Slot-width cancellation in a silicon-organic modulator with gated slabs: inferring slab resistivity and accumulation mobility

STATEMENT

A phase shifter consists of a slot of width w, height h and length L between two silicon rails, filled with an electro-optic polymer. Each rail is fed through a doped silicon slab of lateral length d, thickness t and resistivity ρ. A gate above both slabs, at an overdrive U beyond flat band, adds an accumulation layer with carrier mobility μ. Then

K ≡ f_RC/(VπL) = B g,
B = n³rΓ/(4π d ε h λ),
g = t/ρ + μ c U.

Here g is the sheet conductance of a slab, c the gate capacitance per area, n the polymer index, r its Pockels coefficient, ε its absolute permittivity at the modulation frequency, and λ the vacuum wavelength. The overlap Γ is defined by Δn_eff = Γ Δn. Vπ is the voltage that shifts the phase of one phase shifter by π, and f_RC is the frequency at which the slot voltage has fallen to 1/√2 of the applied voltage.

The slot width is absent from K when Γ is fixed. Two devices with different, unknown slots therefore yield the same ρ and μ. With K₀ at U = 0 and K₁ at overdrive U,

ρ = B t/K₀,
μ = (K₁ − K₀)/(B c U).

Premises:
- The slot is a parallel-plate capacitor without fringe field, and the voltage is uniform along L.
- The drive is an ideal voltage source at the outer slab edges. Rails and contacts have no resistance.
- The static field and the optical field lie along the poling axis of the polymer.
- Both slabs have the same doping type and the same overdrive. The whole overdrive drops across the gate oxide, and the modulation voltage leaves g unchanged.
- The gate carries no modulation current.

PROBLEM

Two devices share every dimension except the slot width, which is unknown. The readings below are made for the exercise and rounded as data are.

Device 1
VπL: 1.53 V mm
f_RC at U = 0: 16.2 GHz
f_RC at U = 2 V: 50.9 GHz

Device 2
VπL: 2.01 V mm
f_RC at U = 0: 21.9 GHz
f_RC at U = 2 V: 66.2 GHz

The errors are independent, with relative standard deviations σ_f = 2 % for each frequency and σ_v = 1 % for each VπL, rounding included.

Given dimensions: λ = 1550 nm, h = 220 nm, d = 2000 nm, t = 60 nm, gate oxide thickness t_ox = 50 nm.

Assumed model parameters: n = 1.7, r = 100 pm/V, Γ = 0.25 for both devices, relative permittivity 3 for the polymer and 3.9 for the gate oxide.

Find ρ, μ and both slot widths, with the errors that the data cause.

ANSWER

For each gate state, K is the geometric mean of the two device ratios:

K₀ = 10.7 GHz/(V mm)
K₁ = 33.1 GHz/(V mm)

The inferred parameters, with one standard deviation, are

ρ = 0.301 ± 0.005 Ω cm
μ = 300 ± 7 cm²/(V s)
w₁ = 121 ± 1.2 nm
w₂ = 159 ± 1.6 nm

These are values of the model, conditional on its assumed parameters.

PROOF OF THE RELATION

1. Voltage. A static voltage V drops entirely across the slot, because no current flows. The field V/w changes the polymer index by Δn = n³rV/(2w) in magnitude. The phase shift is

Δφ = (2π/λ) Γ Δn L = π n³rΓVL/(λw).

Setting Δφ = π gives VπL = λw/(n³rΓ).

2. Speed. The slot capacitance is C = εhL/w. Current crosses each slab over the distance d through a strip of width L, so one slab has resistance d/(gL), and the two in series have R = 2d/(gL). The slot voltage relative to the applied voltage is 1/(1 + 2πi f RC). Its magnitude is 1/√2 at

f_RC = 1/(2πRC) = g w/(4π d ε h).

3. Ratio. Both f_RC and VπL are proportional to w. Division removes w and leaves K = Bg. If Γ varied with slot width, K would vary in proportion to Γ.

4. Gate. The sheet conductance is the conductivity integrated over the slab thickness. The doped slab contributes t/ρ. The accumulated charge per area is cU, with c = ε₀ε_ox/t_ox, where ε_ox is the relative permittivity of the oxide. This charge contributes μcU in parallel. Without the gate term,

K = n³rΓt/(4πρ d ε h λ).

PROOF OF THE INVERSION

At U = 0, K₀ = Bt/ρ, which gives ρ. Subtracting K₀ from K₁ leaves BμcU, which gives μ. The slot widths follow from step 1 as w = (VπL) n³rΓ/λ, so each has the relative error σ_v.

The data also test the cancellation. The logarithm of the ratio of K for device 1 to K for device 2 should vanish within a standard deviation √(2σ_f² + 2σ_v²) = 0.032. It is −0.029 at U = 0 and 0.010 with the gate on. Both lie within one standard deviation of zero, although the inferred slot widths differ by 38 nm.

The plot below shows the readings of f_RC against VπL at U = 0 and U = 2 V, with lines through the origin of slopes K₀ and K₁. Along each line only the slot width varies; Γ, the slab properties and all other dimensions are fixed. In each gate state both devices lie close to the same line, and the gate makes that line steeper.

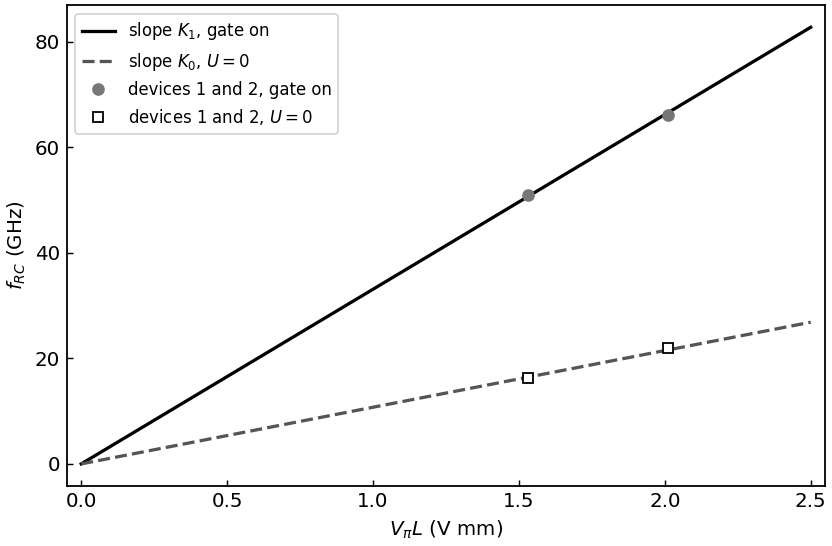

HOW THE ERRORS CARRY THROUGH

Let x_jk be the relative error of f_RC for device j in gate state k, and y_j that of its VπL. To first order,

δK_k/K_k = ½(x_1k + x_2k − y_1 − y_2).

The errors y_j are common to both gate states; the errors x_jk are not.

Resistivity. Since ρ ∝ 1/K₀,

(σ_ρ/ρ)² = ½(σ_f² + σ_v²),

which gives 1.6 %.

Mobility. Since μ ∝ K₁ − K₀, the common errors scale the difference as a whole, while the frequency errors enter each term separately:

(σ_μ/μ)² = ½σ_v² + ½σ_f² (K₁² + K₀²)/(K₁ − K₀)²,

which gives 2.3 %. The second term diverges as K₁ approaches K₀, so a weak gate effect determines μ poorly.

Covariance. The relative errors of ρ and μ share K₀ and the y_j. Their covariance is

½σ_f² K₀/(K₁ − K₀) − ½σ_v².

Product. Multiplying the two inversion formulas gives

ρμ = t(K₁/K₀ − 1)/(cU).

Both B and the VπL readings cancel. The relative error is

σ_f K₁/(K₁ − K₀) = 3.0 %,

and ρμ = 90.4 ± 2.7 cm³/(A s). This error exceeds that of either factor; the covariance, positive for these data, adds to it.

Assumed parameters. A small relative error δ in B, for example from r or Γ, changes ρ by the fraction +δ and μ by −δ to first order. It leaves ρμ unchanged. The product therefore does not depend on the assumed optical parameters, whereas ρ and μ separately do.